# Fresnel reflection from a uniaxial film with its axis along the normal

**Student:** Take a 4H-SiC film with its c axis along the normal, lit at 405 nm. At oblique incidence p light has a field component along the axis. I would put the extraordinary permittivity into the isotropic p formula and keep the ordinary one for s. Why is that wrong?

**Lecturer:** Because p light also has a component across the axis, and the two components meet different permittivities. A model with four field amplitudes shows where each permittivity goes.

Here are the premises. An isotropic ambient with $\varepsilon_a=n_a^2$ fills $z<0$, the film occupies $0<z<d$, and an isotropic substrate with $\varepsilon_b=n_b^2$ fills $z>d$. The media are linear, local, homogeneous and nonmagnetic, and the interfaces are flat and sharp. Permittivities are relative and real, with a symmetric tensor in the film. The principal values of the film and the value of the substrate exceed $\varepsilon_a$. A monochromatic plane wave arrives in the $xz$ plane at an angle $0\le\theta<\pi/2$ from the normal.

**Student:** Why a real permittivity for this crystal, and why a uniaxial one?

**Lecturer:** The photon energy is 3.06 eV, below the compiled band gap of 3.26 eV (Deguchi 2016), and I take the film to be transparent. The compiled structure (2001) has space group 186, which contains a sixfold screw axis along c. By Neumann's principle the tensor is unchanged by a rotation through $\pi/3$ about that axis. The rotation turns the pair $(\varepsilon_{xz},\varepsilon_{yz})$ through $\pi/3$ and the pair $(\varepsilon_{xx}-\varepsilon_{yy},\,2\varepsilon_{xy})$ through $2\pi/3$. Both pairs must therefore vanish, which leaves

$$\varepsilon=\mathrm{diag}(\varepsilon_o,\varepsilon_o,\varepsilon_e),\qquad \varepsilon_o=n_o^2,\quad \varepsilon_e=n_e^2 .$$

## Four amplitudes

**Student:** The electromagnetic field has six components. Which two are you throwing away?

**Lecturer:** None. Two of them follow from the other four without any differential equation. Let $k_0=2\pi/\lambda$, with $\lambda$ the vacuum wavelength, and let every field vary as $e^{i(k_0Kx-\omega t)}$, where

$$K=n_a\sin\theta .$$

The boundary conditions hold at every $x$, so $K$ is the same in all three media. Write $\mathbf h=Z_0\mathbf H$, with $Z_0$ the vacuum impedance, and let a prime denote the derivative with respect to $\zeta=k_0z$. The laws of Faraday and Ampère become

$$(-E_y',\;E_x'-iKE_z,\;iKE_y)=i\,\mathbf h,$$

$$(-h_y',\;h_x'-iKh_z,\;iKh_y)=-i\,\varepsilon\mathbf E .$$

The third components contain no derivative. They give $h_z=KE_y$ and $E_z=-Kh_y/\varepsilon_e$. Insert these in the other four equations and collect the tangential fields in $\psi=(E_y,\,-h_x,\,h_y,\,E_x)^T$. Then

$$\psi'=iM\psi,\qquad M=\begin{pmatrix}0&1&0&0\\ \varepsilon_o-K^2&0&0&0\\ 0&0&0&\varepsilon_o\\ 0&0&1-K^2/\varepsilon_e&0\end{pmatrix}.$$

That is the whole model. Four amplitudes are the fewest that can carry two polarisations in two directions.

**Student:** It falls into two blocks. Couldn't the interfaces still couple them?

**Lecturer:** The boundary condition is that each component of $\psi$ is continuous, so it connects each block to the same block next door. The ambient and the substrate have the same matrix with $\varepsilon_o$ and $\varepsilon_e$ both replaced by their own permittivity. The s pair $(E_y,-h_x)$ and the p pair $(h_y,E_x)$ thus solve separate problems throughout the stack. There is no polarisation mixing.

Each block has the form

$$\begin{pmatrix}0&m\\ q^2/m&0\end{pmatrix},$$

with $m=1$ for s and $m=\varepsilon_o$ for p. Its eigenvalues are $\pm q$, belonging to waves $e^{\pm iq\zeta}$, and $q^2$ is the product of the two off-diagonal entries. So the normal wavenumbers, in units of $k_0$, are

$$q_o=\sqrt{\varepsilon_o-K^2}\quad\text{(s)},\qquad q_e=\sqrt{\varepsilon_o\left(1-\frac{K^2}{\varepsilon_e}\right)}\quad\text{(p)}.$$

Outside the film both polarisations have $q_a=\sqrt{\varepsilon_a-K^2}$ or $q_b=\sqrt{\varepsilon_b-K^2}$. Under our premises all four are real, and I take the positive roots.

**Student:** I expected $\sqrt{\varepsilon_e-K^2}$ for the extraordinary wave.

**Lecturer:** Try it at $K=0$. The electric field then lies in the film plane for both polarisations, and a quarter turn about the axis takes one into the other. They must have the same wavenumber. Your expression gives $n_e$ for p against $n_o$ for s, whereas $q_e$ gives $n_o$. In fact

$$q_e^2-q_o^2=K^2\,\frac{\varepsilon_e-\varepsilon_o}{\varepsilon_e},$$

so the splitting vanishes at normal incidence.

## One interface

**Student:** Then give me the reflection coefficient.

**Lecturer:** Call the two amplitudes of either block $(U,V)$. The eigenvectors are $(1,\pm Y)$ with $Y=q/m$:

| Medium | $Y$ for s | $Y$ for p |
|---|---|---|
| ambient, $Y_a$ | $q_a$ | $q_a/\varepsilon_a$ |
| film, $Y_f$ | $q_o$ | $q_e/\varepsilon_o$ |
| substrate, $Y_b$ | $q_b$ | $q_b/\varepsilon_b$ |

The mean Poynting flux along $z$ is $\mathrm{Re}(UV^*)/2Z_0$, so the wave $(1,+Y)$ carries energy into the stack. I define reflection coefficients as ratios of $U$, that is, of $E_y$ for s and of $h_y$ for p.

First let the film fill the half-space $z>0$, with no wave returning. Continuity of $U$ and $V$ gives

$$1+r_{af}=t,\qquad Y_a(1-r_{af})=Y_f\,t,$$

where $t$ is the transmitted amplitude. Hence $r_{af}=(Y_a-Y_f)/(Y_a+Y_f)$, or

$$\boxed{\;r_{af}^{s}=\frac{q_a-q_o}{q_a+q_o},\qquad r_{af}^{p}=\frac{\varepsilon_oq_a-\varepsilon_aq_e}{\varepsilon_oq_a+\varepsilon_aq_e}\;}$$

With this sign convention $r^p_{af}=-r^s_{af}$ at normal incidence.

**Student:** The ordinary permittivity multiplies $q_a$ in the extraordinary coefficient. Haven't you forgotten the continuity of the normal displacement? That would bring in $\varepsilon_e$.

**Lecturer:** It is already satisfied. We found $\varepsilon_eE_z=-Kh_y$ in the film, and likewise $\varepsilon_aE_z=-Kh_y$ in the ambient, so continuity of $h_y$ implies it. The factor $\varepsilon_o$ comes from $h_y'=i\varepsilon_oE_x$: the electric field that is matched lies in the film plane. The permittivity $\varepsilon_e$ acts on $E_z$ and reaches the reflection through $q_e$.

**Student:** At one fixed angle I could still hide all this in an effective isotropic permittivity.

**Lecturer:** To reproduce the p wave you need both its wavenumber $q$ and its ratio $Y$. An isotropic medium has $q/Y=\varepsilon$ and ours has $q/Y=\varepsilon_o$, which forces $\varepsilon=\varepsilon_o$. Its wavenumber is then $q_o$, and that equals $q_e$ if and only if $K^2(\varepsilon_e-\varepsilon_o)=0$.

## Numbers

**Student:** Surely the true coefficient at least lies between the two isotropic ones.

**Lecturer:** Let us calculate. Assume $n_o=$ 2.75 and $n_e=$ 2.8. These are round parameters of a model crystal with the symmetry of 4H-SiC, and the results belong to that model. Take $n_a=$ 1 and $\theta=$ 60°. Then $K=$ 0.8660, $q_a=$ 0.5000, $q_o=$ 2.6101 and $q_e=$ 2.6152, and the s coefficient is -0.6785. For p light:

| Half-space | $r_{af}^p$ | Angle where $r_{af}^p=0$ |
|---|---|---|
| uniaxial | 0.1823 | 69.97° |
| isotropic, $\varepsilon_o$ | 0.1832 | 70.02° |
| isotropic, $\varepsilon_e$ | 0.1910 | 70.35° |

The uniaxial entries lie below both isotropic ones. Starting from the isotropic $\varepsilon_o$ crystal, your substitution moves the coefficient in the wrong direction.

The change in $r_{af}^p$ from its value for the isotropic $\varepsilon_o$ half-space is plotted against $\theta$, with $n_o=$ 2.75, $n_e=$ 2.8 and $n_a=$ 1 held fixed. For the uniaxial crystal it starts from zero at normal incidence and is negative at every oblique angle. Your isotropic $\varepsilon_e$ gives a larger change of the opposite sign, even at normal incidence, where the light has no field along the axis.

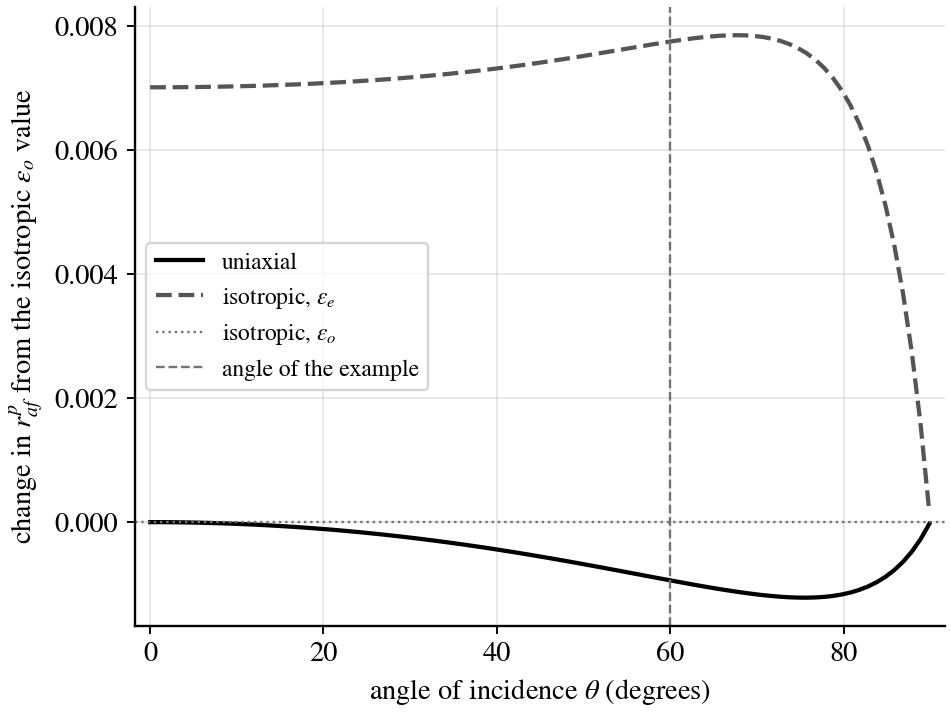

**Student:** How can raising a permittivity have opposite effects?

**Lecturer:** Differentiate the p ratio in the two cases:

$$\frac{\partial}{\partial\varepsilon_e}\frac{q_e}{\varepsilon_o}=\frac{K^2}{2\varepsilon_e^2q_e},\qquad \frac{\partial}{\partial\varepsilon}\frac{\sqrt{\varepsilon-K^2}}{\varepsilon}=\frac{K^2-\varepsilon/2}{\varepsilon^2\sqrt{\varepsilon-K^2}} .$$

The first is positive at oblique incidence. The second is negative for $K^2<\varepsilon/2$, as in our example. Since $r_{af}$ falls when $Y_f$ rises, the two changes push it opposite ways.

The last column is the Brewster angle. Square the condition $\varepsilon_oq_a=\varepsilon_aq_e$, solve for $K^2$, and use $\tan^2\theta=K^2/(\varepsilon_a-K^2)$:

$$\tan^2\theta_B=\frac{\varepsilon_e(\varepsilon_o-\varepsilon_a)}{\varepsilon_a(\varepsilon_e-\varepsilon_a)}=\frac{\varepsilon_o}{\varepsilon_a}-\frac{\varepsilon_e-\varepsilon_o}{\varepsilon_e-\varepsilon_a}.$$

For $\varepsilon_e>\varepsilon_o$ it lies below the isotropic value $\arctan(n_o/n_a)$.

## The second interface

**Student:** So far you have a half-space. I asked about a film.

**Lecturer:** Add the returning wave. At the back face the same matching gives the ratio of returning to advancing amplitude as $r_{fb}=(Y_f-Y_b)/(Y_f+Y_b)$. Carried to the front face, this ratio becomes $w=r_{fb}\,e^{2ik_0qd}$, with $q=q_o$ for s and $q=q_e$ for p. Continuity of $V/U$ there reads

$$Y_a\,\frac{1-r}{1+r}=Y_f\,\frac{1-w}{1+w},$$

and its solution is

$$r=\frac{r_{af}+r_{fb}\,e^{2ik_0qd}}{1+r_{af}\,r_{fb}\,e^{2ik_0qd}} .$$

Assume $d=$ 500 nm and a substrate with $n_b=$ 1.5. The round-trip phase of p exceeds that of s by

$$2k_0d\,(q_e-q_o)=\frac{2k_0d\,K^2(\varepsilon_e-\varepsilon_o)}{\varepsilon_e\,(q_e+q_o)},$$

which is 4.52°. Define the ellipsometric angles by $r^p/r^s=\tan\Psi\,e^{i\Delta}$, with our time factor and our sign of $r^p$. The model film has $\Psi=$ 24.93° and $\Delta=$ 175.12°. Setting $\varepsilon_e=\varepsilon_o$ gives 24.91° and 172.81°, so the anisotropy shifts $\Delta$ by 2.31°.

## The general statement

**Student:** You began with a diagonal tensor. I suspect the absence of mixing was put in by hand.

**Lecturer:** Then take any real symmetric tensor with $\varepsilon_{zz}\ne0$. The third component of Ampère's law gives $E_z=-(Kh_y+\varepsilon_{xz}E_x+\varepsilon_{yz}E_y)/\varepsilon_{zz}$, and the same elimination yields the Berreman matrix

$$M=\begin{pmatrix}0&1&0&0\\ \varepsilon_{yy}-K^2-\dfrac{\varepsilon_{yz}^2}{\varepsilon_{zz}}&0&-\dfrac{K\varepsilon_{yz}}{\varepsilon_{zz}}&g\\ g&0&-\dfrac{K\varepsilon_{xz}}{\varepsilon_{zz}}&\varepsilon_{xx}-\dfrac{\varepsilon_{xz}^2}{\varepsilon_{zz}}\\ -\dfrac{K\varepsilon_{yz}}{\varepsilon_{zz}}&0&1-\dfrac{K^2}{\varepsilon_{zz}}&-\dfrac{K\varepsilon_{xz}}{\varepsilon_{zz}}\end{pmatrix},$$

with $g=\varepsilon_{xy}-\varepsilon_{xz}\varepsilon_{yz}/\varepsilon_{zz}$. The entries joining s to p vanish when $\varepsilon_{xy}=\varepsilon_{yz}=0$.

A uniaxial crystal with unit axis $\mathbf u$ has $\varepsilon_{ij}=\varepsilon_o\delta_{ij}+(\varepsilon_e-\varepsilon_o)u_iu_j$. Both of those elements contain the factor $u_y$, so they vanish when the axis lies in the plane of incidence. The normal lies in every plane of incidence. Our film therefore shows no mixing at any angle or azimuth.

**Student:** Do the wavenumbers agree too?

**Lecturer:** With $\boldsymbol\kappa=(K,0,q)$, the characteristic polynomial for any axis direction factorises as

$$\varepsilon_{zz}\det(q\mathbb 1-M)=(\kappa^2-\varepsilon_o)\left[\varepsilon_o\kappa^2+(\varepsilon_e-\varepsilon_o)(\boldsymbol\kappa\cdot\mathbf u)^2-\varepsilon_o\varepsilon_e\right].$$

The first factor vanishes on the ordinary sphere and gives $\pm q_o$. For $\mathbf u$ along $z$ the second vanishes on the ellipse $K^2/\varepsilon_e+q^2/\varepsilon_o=1$, which gives $\pm q_e$.

**Student:** I would still like to see the reflection calculated without separating the blocks.

**Lecturer:** Propagate all four amplitudes across the film with $T=\exp(ik_0dM)$. Let $A$ have the columns $(1,Y_a^s,0,0)^T$ and $(0,0,1,Y_a^p)^T$, the incident waves. Let $B$ be the same with both $Y_a$ reversed in sign, the reflected waves. With $J$ the matrix that takes the two incident amplitudes to the two reflected ones, the field at the front face is $A+BJ$ acting on the incident amplitudes.

No wave returns from the substrate. The matrix $C$ with rows $(Y_b^s,-1,0,0)$ and $(0,0,Y_b^p,-1)$ must therefore annihilate the field at the back face. From $CT(A+BJ)=0$,

$$J=-(CTB)^{-1}\,CTA .$$

For our film the diagonal entries compare with the closed form as follows:

| Quantity | Closed form | Four-amplitude matrix |
|---|---|---|
| $\mathrm{Re}\,r^s$ | -0.83039 | -0.83039 |
| $\mathrm{Im}\,r^s$ | 0.04370 | 0.04370 |
| $\mathrm{Re}\,r^p$ | 0.38287 | 0.38287 |
| $\mathrm{Im}\,r^p$ | -0.05307 | -0.05307 |

The off-diagonal entries are zero. Now tilt the axis out of the plane of incidence by an assumed $\chi=$ 10°, so that $\mathbf u=(0,\sin\chi,\cos\chi)$. Then $\varepsilon_{yz}\neq0$, and the same formula gives a reflected $h_y$ of modulus 0.00189 per unit incident $E_y$. The general equations do convert s light into p light. At $\chi=0$ the coupling entries vanish, and the film reflects as two independent channels: s with $q_o$ and $Y_f=q_o$, and p with $q_e$ and $Y_f=q_e/\varepsilon_o$.